Ornstein-Uhlenbeck propagator and Hermite spectrum

A variable x that is pulled linearly towards zero and driven by Gaussian white noise of constant strength has a Gaussian propagator. The same propagator is a sum of Hermite modes, one stationary and the others decaying. This page derives both forms, shows that they are equal, and applies them to the voltage on a capacitor.

1. Premises and conventions

The variable x runs over the whole real line, and k > 0 and D > 0 are constants. For t > 0 the probability density p(x,t) obeys

(1)  ∂p/∂t = L p,  L p = k ∂(x p)/∂x + D ∂²p/∂x².

The propagator P(x,t|x₀) is the solution that starts from the known value x₀, so that P → δ(x − x₀) in the weak sense as t → 0⁺.

Solutions are sought among probability densities with these properties for t > 0:
- x p is integrable, and p, x p and ∂p/∂x vanish as |x| → ∞;
- the characteristic function φ(q,t) = ∫ e^{iqx} p(x,t) dx is continuously differentiable in q and t, and its derivatives may be taken under the integral.

Integrals without limits run from −∞ to ∞. Eigenvalues are defined with a minus sign, L φ_n = −λ_n φ_n, so that a mode with λ_n > 0 decays as exp(−λ_n t).

2. The propagator

Multiply (1) by e^{iqx} and integrate over x. In the drift term, one integration by parts gives

k ∫ e^{iqx} ∂(x p)/∂x dx = −ikq ∫ e^{iqx} x p dx = −kq ∂φ/∂q,

because ∂φ/∂q = i ∫ e^{iqx} x p dx. In the diffusion term, two integrations by parts give −Dq²φ. The boundary terms vanish by the premises. Hence

(2)  ∂φ/∂t + kq ∂φ/∂q = −Dq² φ.

This first-order equation is solved along its characteristics. Fix an end point (q,t) and set

q(t′) = q exp[−k(t − t′)],  0 < t′ ≤ t.

Since dq(t′)/dt′ = k q(t′), the chain rule and (2) give

d/dt′ φ(q(t′),t′) = −D q(t′)² φ(q(t′),t′).

The accumulated exponent is

−D ∫₀ᵗ q² exp[−2k(t − t′)] dt′ = −(D q²/2k)(1 − e^{−2kt}).

At the lower end, weak convergence to δ(x − x₀) makes φ(q,t′) converge to e^{iqx₀}, uniformly on bounded intervals of q. As q(t′) → q e^{−kt} when t′ → 0, the starting value is exp(iq x₀ e^{−kt}). Therefore

(3)  φ(q,t) = exp[ iq m(t) − q² v(t)/2 ],
     m(t) = x₀ e^{−kt},  v(t) = (D/k)(1 − e^{−2kt}).

This is the characteristic function of a Gaussian with mean m and variance v. A characteristic function determines its probability distribution, so the solution in the stated class, if there is one, must be

(4)  P(x,t|x₀) = [2πv(t)]^{−1/2} exp{ −[x − m(t)]² / (2v(t)) }.

It remains to check that (4) does solve (1). A Gaussian satisfies ∂P/∂m = −∂P/∂x and ∂P/∂v = ½ ∂²P/∂x². From (3), dm/dt = −km and dv/dt = 2D − 2kv. Thus

∂P/∂t = km ∂P/∂x + (D − kv) ∂²P/∂x².

On the other side, (x − m)P = −v ∂P/∂x, so xP = mP − v ∂P/∂x and

k ∂(xP)/∂x = km ∂P/∂x − kv ∂²P/∂x².

Adding D ∂²P/∂x² reproduces ∂P/∂t. As t → 0⁺, m → x₀ and v → 0, so the initial condition also holds. A Gaussian has the required decay and smoothness, and (4) is the propagator.

As t → ∞ the density tends to the stationary Gaussian

(5)  p_s(x) = (2πs²)^{−1/2} exp(−x²/2s²),  s² = D/k.

3. Hermite polynomials from one generating function

Use the scaled variable u = x/s and the unit Gaussian g(u) = (2π)^{−1/2} exp(−u²/2), so that p_s(x) = g(u)/s. The Hermite polynomials are taken in the convention

(6)  He_n(u) = (−1)ⁿ g(u)⁻¹ dⁿg(u)/duⁿ.

The first ones are He₀ = 1, He₁ = u, He₂ = u² − 1 and He₃ = u³ − 3u.

The function g is entire, so its Taylor series for g(u − z) converges for every z. Dividing that series by g(u) and using (6) gives

(7)  G(u,z) = Σ_{n≥0} He_n(u) zⁿ/n! = g(u − z)/g(u) = exp(zu − z²/2).

Three facts follow.

Differential equation. Differentiating (7) gives

∂²G/∂u² − u ∂G/∂u = (z² − uz) G = −z ∂G/∂z.

Comparing the coefficients of zⁿ/n! yields

(8)  He_n″ − u He_n′ = −n He_n.

A bound. Multiplying the series of e^{zu} and e^{−z²/2} shows that

He_n(u) = Σ_j (−1)^j n! u^{n−2j} / [2^j j! (n − 2j)!],  0 ≤ j ≤ n/2.

Let K_n(a) be the same sum with u replaced by a = |u| and every sign positive. Then |He_n(u)| ≤ K_n(|u|), and for y ≥ 0

(9)  Σ_{n≥0} K_n(a) yⁿ/n! = exp(ay + y²/2).

Orthogonality. Completing the square gives ∫ e^{bu} g(u) du = e^{b²/2}. With b = z + y,

∫ G(u,z) G(u,y) g(u) du = exp[(z + y)²/2 − z²/2 − y²/2] = e^{zy}.

By (9), the double series on the left is dominated by a constant times exp[(|z| + |y|)|u|] g(u), which is integrable. Sum and integral may therefore be exchanged. Comparing powers of z and y gives

(10)  ∫ He_m(u) He_n(u) g(u) du = n! δ_mn.

4. Eigenfunctions and spectrum

Write a density as p(x) = p_s(x) w(u). Since D = ks², the operator in the scaled variable is k(∂_u u + ∂_u²). With g′ = −ug,

∂_u(ugw) + ∂_u²(gw) = ∂_u(ugw − ugw + gw′) = g(w″ − uw′).

Thus L(p_s w) = k p_s (w″ − uw′). Inserting w = He_n and using (8) gives

(11)  φ_n(x) = p_s(x) He_n(x/s),  L φ_n = −nk φ_n,  λ_n = nk,  n = 0, 1, 2, …

The eigenfunctions are Hermite polynomials multiplied by the stationary Gaussian.

To decide whether the list is complete, a function space must be fixed. Let H be the space of complex functions f with ∫ |f|²/p_s dx < ∞, with inner product

⟨f,h⟩ = ∫ f* h / p_s dx.

In this space (10) reads ⟨φ_m,φ_n⟩ = n! δ_mn.

The φ_n span H. Suppose f = p_s w belongs to H and is orthogonal to every φ_n. Since He₀, …, He_n span the polynomials up to degree n, it follows that ∫ uⁿ w g du = 0 for every n. For each real q, the Cauchy-Schwarz inequality gives

∫ e^{|qu|} |w| g du ≤ [∫ e^{2|qu|} g du]^{1/2} [∫ |w|² g du]^{1/2} < ∞.

The power series of e^{iqu} may then be integrated term by term against wg, and every term is zero. The Fourier transform of wg vanishes, so w = 0 almost everywhere.

Now define L on finite combinations of the φ_n and take its closure in H. The closure acts on f = Σ c_n φ_n by multiplying c_n by −nk, and its domain is Σ n² |c_n|² n! < ∞. If a complex number μ differs from every −nk, its distance from this set is positive, because neighbouring points are k apart. The factors 1/(−nk − μ) are then bounded and define a bounded inverse of L − μ. Hence, in H, the spectrum of L consists of the eigenvalues −nk and nothing else. Each is nondegenerate, because the φ_n form an orthogonal basis and the values −nk are distinct.

5. Mode expansion of the propagator

For t > 0, P belongs to H. The quadratic part of the exponent of P²/p_s is −x²[1/v − 1/(2s²)], and v < s² by (3) and (5), so the bracket is positive and the integral converges. P therefore has an expansion Σ c_n(t) φ_n with

c_n(t) = ⟨φ_n,P⟩/n! = M_n(t)/n!,  M_n(t) = ∫ He_n(x/s) P(x,t|x₀) dx.

Differentiate M_n, insert (1), and move the derivatives onto He_n by parts. The Gaussian decay of P removes the boundary terms:

dM_n/dt = ∫ P [ −kx d/dx + D d²/dx² ] He_n(x/s) dx
        = k ∫ P [He_n″ − u He_n′] dx
        = −nk M_n.

The second line uses D/s² = k, and the last line uses (8). As t → 0⁺, the moments of (4) tend to powers of x₀, so M_n → He_n(x₀/s). The result is

(12)  P(x,t|x₀) = p_s(x) Σ_{n≥0} (e^{−nkt}/n!) He_n(x₀/s) He_n(x/s).

The equation M_n(t) = e^{−nkt} He_n(x₀/s) contains the moments of (4). For n = 1 it gives the mean x₀e^{−kt}. For n = 2 it gives

⟨x²⟩/s² − 1 = e^{−2kt}(x₀²/s² − 1).

Subtracting the squared mean leaves the variance s²(1 − e^{−2kt}), as in (3).

6. Mehler resummation

The series (12) can be summed directly. Set r = e^{−kt}, so that 0 < r < 1 for t > 0, and u₀ = x₀/s. Start from the Fourier representation of the unit Gaussian,

g(u) = (1/2π) ∫ exp(−iqu − q²/2) dq.

Each derivative with respect to u produces a factor −iq. With the sign (−1)ⁿ in (6),

(13)  He_n(u) g(u) = (1/2π) ∫ (iq)ⁿ exp(−iqu − q²/2) dq.

Multiply by rⁿ He_n(u₀)/n! and sum over n. By (9), the sum of the absolute values of the integrands is at most

exp( r|q||u₀| + r²q²/2 − q²/2 ),

which is integrable over q because r < 1. Sum and integral may be exchanged, and the series converges absolutely at every u. The sum inside the integral is (7) with z = iqr:

Σ (iqr)ⁿ He_n(u₀)/n! = exp( iqru₀ + q²r²/2 ).

Consequently

g(u) Σ (rⁿ/n!) He_n(u₀) He_n(u)
  = (1/2π) ∫ exp[ −iq(u − ru₀) − q²(1 − r²)/2 ] dq
  = [2π(1 − r²)]^{−1/2} exp{ −(u − ru₀)² / [2(1 − r²)] }.

Division by g(u) gives the Mehler formula:

(14)  Σ_{n≥0} (rⁿ/n!) He_n(u₀) He_n(u)
      = (1 − r²)^{−1/2} exp{ [2ruu₀ − r²(u² + u₀²)] / [2(1 − r²)] }.

To return to x, divide the Gaussian in u by s. Its mean becomes sru₀ = x₀e^{−kt}, and its variance becomes s²(1 − r²) = (D/k)(1 − e^{−2kt}). This is (4), so the mode sum and the Gaussian agree at every x and every t > 0.

7. Numerical illustration: voltage on a capacitor

A capacitor C = 1 pF is shunted by a resistor R at T = 300 K. The model takes an assumed resistance of 100000 Ω, a linear resistor, and a Gaussian white noise current i(t) of zero mean. Charge conservation gives

C dV/dt = −V/R + i(t).

The voltage V plays the part of x in (1), with k = 1/(RC). Thermal equilibrium fixes D. With the classical energy CV²/2, the Boltzmann density is proportional to exp[−CV²/(2k_BT)], where k_B is the Boltzmann constant. Comparison with (5) gives

s² = k_BT/C,  D = ks² = k_BT/(RC²).

For this model:

relaxation time 1/k = RC = 100 ns
diffusion coefficient D = 0.0414 V²/s
stationary standard deviation s = 0.0644 mV
first nonzero eigenvalues λ₁ = 1.00 × 10⁷ s⁻¹ and λ₂ = 2.00 × 10⁷ s⁻¹

Let the voltage be V₀ = 0.2 mV at time zero, and consider the time t = 100 ns. Then r = e^{−kt} = 0.368, and (3) gives

mean V₀e^{−kt} = 0.0736 mV
standard deviation √v = 0.0598 mV

The probability that the voltage then exceeds V₁ = 0.1 mV is the Gaussian tail

½ erfc[ (V₁ − m)/√(2v) ] = 0.329.

The mode sum can be compared with the closed form at V = V₁. The table lists the dimensionless density sP, with (12) cut off after n = N.

N = 1:   0.33122
N = 2:   0.43007
N = 4:   0.39170
N = 8:   0.38920
N = 20:  0.38918
Gaussian (4):  0.38918

The sum through N = 20 and the Gaussian differ by less than one part in a million.

How many modes does it take to reproduce the Gaussian over the whole range of voltages, and not only at V₁? The figure shows sP against V for the cut-off sums and the closed form, with V₀ = 0.2 mV, t = 100 ns, T = 300 K, C = 1 pF and R = 100000 Ω held fixed. The sums through N = 1 and N = 2 miss the shape of the peak and become negative at some voltages below zero, while the sum through N = 4 already lies close to the Gaussian.

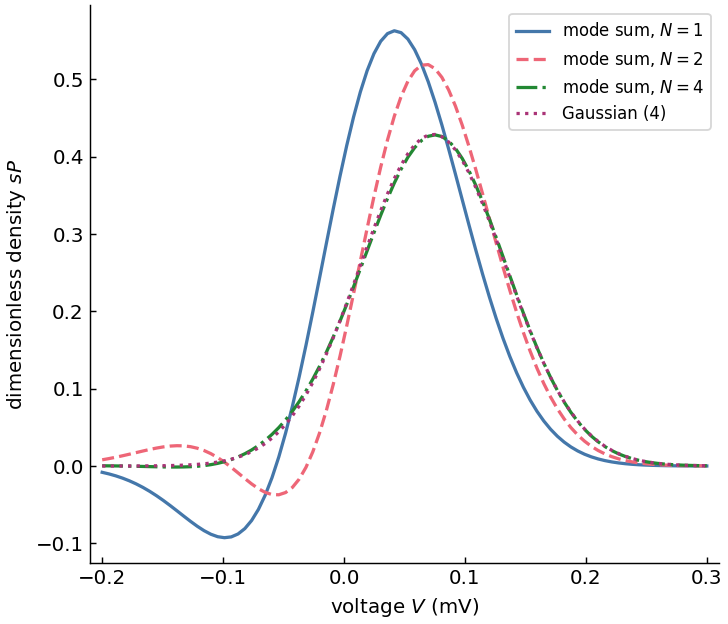

